**When the explicit enthalpy method creates no new temperature extremes**

For one-dimensional melting with constant thermal conductivity κ on a uniform grid, the explicit enthalpy update is monotone if

Δt ≤ C_min Δx²/(2κ),

where C_min is the smaller of the two heat capacities per volume, ρc, of solid and liquid. Latent heat does not tighten this limit. Two cells suffice to show it.

**Conventions**

H is the enthalpy per volume, with H = 0 for solid at the melting point T_m. Both phases have the same density and the same κ, the heat capacities C_s (solid) and C_l (liquid) are constant, and L > 0 is the latent heat per volume. There is no heat source during the step. The temperature relative to melting, θ = T − T_m, follows from H:

- solid, H < 0: θ = H/C_s
- melting, 0 ≤ H ≤ L: θ = 0, with liquid fraction H/L
- liquid, H > L: θ = (H − L)/C_l

"Monotone" means that raising any old enthalpy never lowers any new one.

**The two-cell model**

Put cells A and B on a ring, so that each is both the left and the right neighbour of the other. This is a long grid with the alternating pattern ABAB… One step gives

H_A′ = H_A + q(θ_B − θ_A)
H_B′ = H_B + q(θ_A − θ_B), with q = 2κΔt/Δx².

Raising H_B never lowers θ_B, so it never lowers H_A′. The dependence of H_A′ on H_A itself has the slope

- 1 − q/C_s in the solid
- 1 in the melting interval
- 1 − q/C_l in the liquid

All three are non-negative exactly when q ≤ C_min, which is the stated limit. L appears in none of them. It sets the length of the interval with slope 1.

**Numbers for 2 nm cells**

A silicon melt simulation is represented here by a model material with assumed parameters: κ = 50 W/(m K), C_s = 2 J/(cm³ K), C_l = 2.5 J/(cm³ K) and L = 4000 J/cm³. The results belong to this model, not to silicon. Here C_min = C_s, and with Δx = 2 nm the limit is

Δt_max = C_s Δx²/(2κ) = 80 fs.

Write β = Δt/Δt_max = q/C_s.

**Case 1: a cold solid cell beside a melting cell**

Let A be solid at 200 K below melting, so θ_A = −a, and let B be half liquid, H_B = L/2. While B stays in the melting interval, θ_B = 0 and each step multiplies θ_A by 1 − β. For 0 < β ≤ 1, after n steps,

θ_A = −a(1 − β)ⁿ
H_B = L/2 − C_s a[1 − (1 − β)ⁿ].

B does stay there, because the heat it can lose, C_s a, is less than L/2. With β = 1/2, three steps bring A to 25 K below melting and B to a liquid fraction of 0.4125. With β = 1, A reaches the melting point in one step and stops there.

**Case 2: two solid cells**

If both cells stay solid, the difference D = θ_B − θ_A obeys

D after n steps = (1 − 2β)ⁿ D at the start.

At β = 1 the cells swap temperatures at every step, and no new extreme appears. For β > 1 the first step already carries each cell past the other's old temperature.

**Case 3: the wrong heat capacity**

Suppose the step is computed with C_l instead of C_min. It becomes 100 fs, so β = C_l/C_s = 1.25. Start with A at 200 K below melting and B solid exactly at the melting point, H_B = 0. One step gives

H_A′ = (C_l − C_s)a > 0
θ_B′ = −(C_l/C_s)a.

A now has a liquid fraction of 0.0250, although no cell held any liquid or was above the melting point. B has dropped to 250 K below melting, colder than either cell was. Both errors come from the time step alone.

For β = 1.25 the curve falls throughout the solid range H_A < 0, so a colder cell A ends the step with more enthalpy. The plot shows H_A′ after one step against the old H_A, with B held at the melting point (θ_B = 0). In the solid range the curve for β = 1 is flat and the one for β = 1/2 rises, while in the melting interval all three coincide with slope 1.

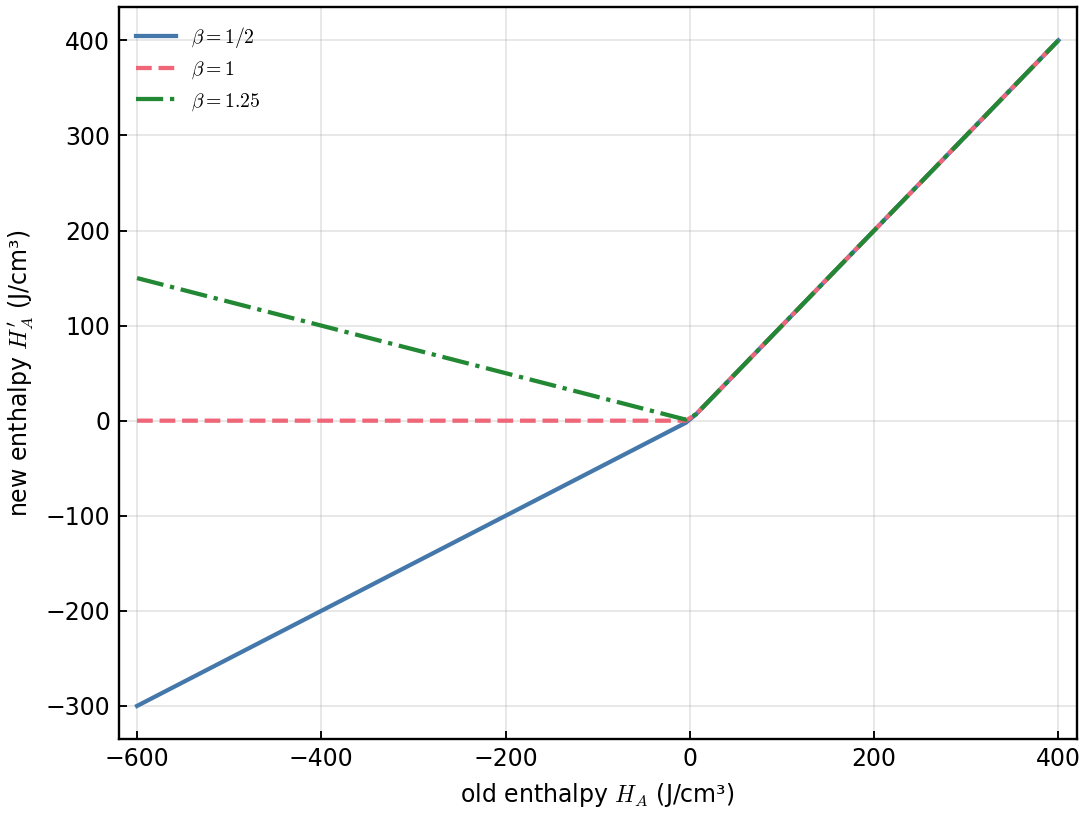

**Comparison with the general grid**

For cell i of a longer ring,

H_i′ = H_i + (κΔt/Δx²)(θ_{i−1} − 2θ_i + θ_{i+1}).

The two neighbours enter with non-negative weight, and the cell's own slope is 1 − (2κΔt/Δx²)(dθ/dH). Since dθ/dH is 1/C_s, 0 or 1/C_l, the condition is the same as for two cells.

The discrete maximum principle follows. Let m and M be the smallest and largest old enthalpies. Replacing all three old values by M cannot lower H_i′, and a uniform state M stays at M. Hence H_i′ ≤ M, and likewise H_i′ ≥ m. Because θ never decreases with H, the new temperatures also stay between the old extremes.

At an insulated end one neighbour is missing, and the own slope becomes 1 − (κΔt/Δx²)(dθ/dH). That cell permits twice the time step, so the interior cells set the limit.

**Rule for the code:** compute Δt from the smaller ρc of the two phases, and leave L out of the formula.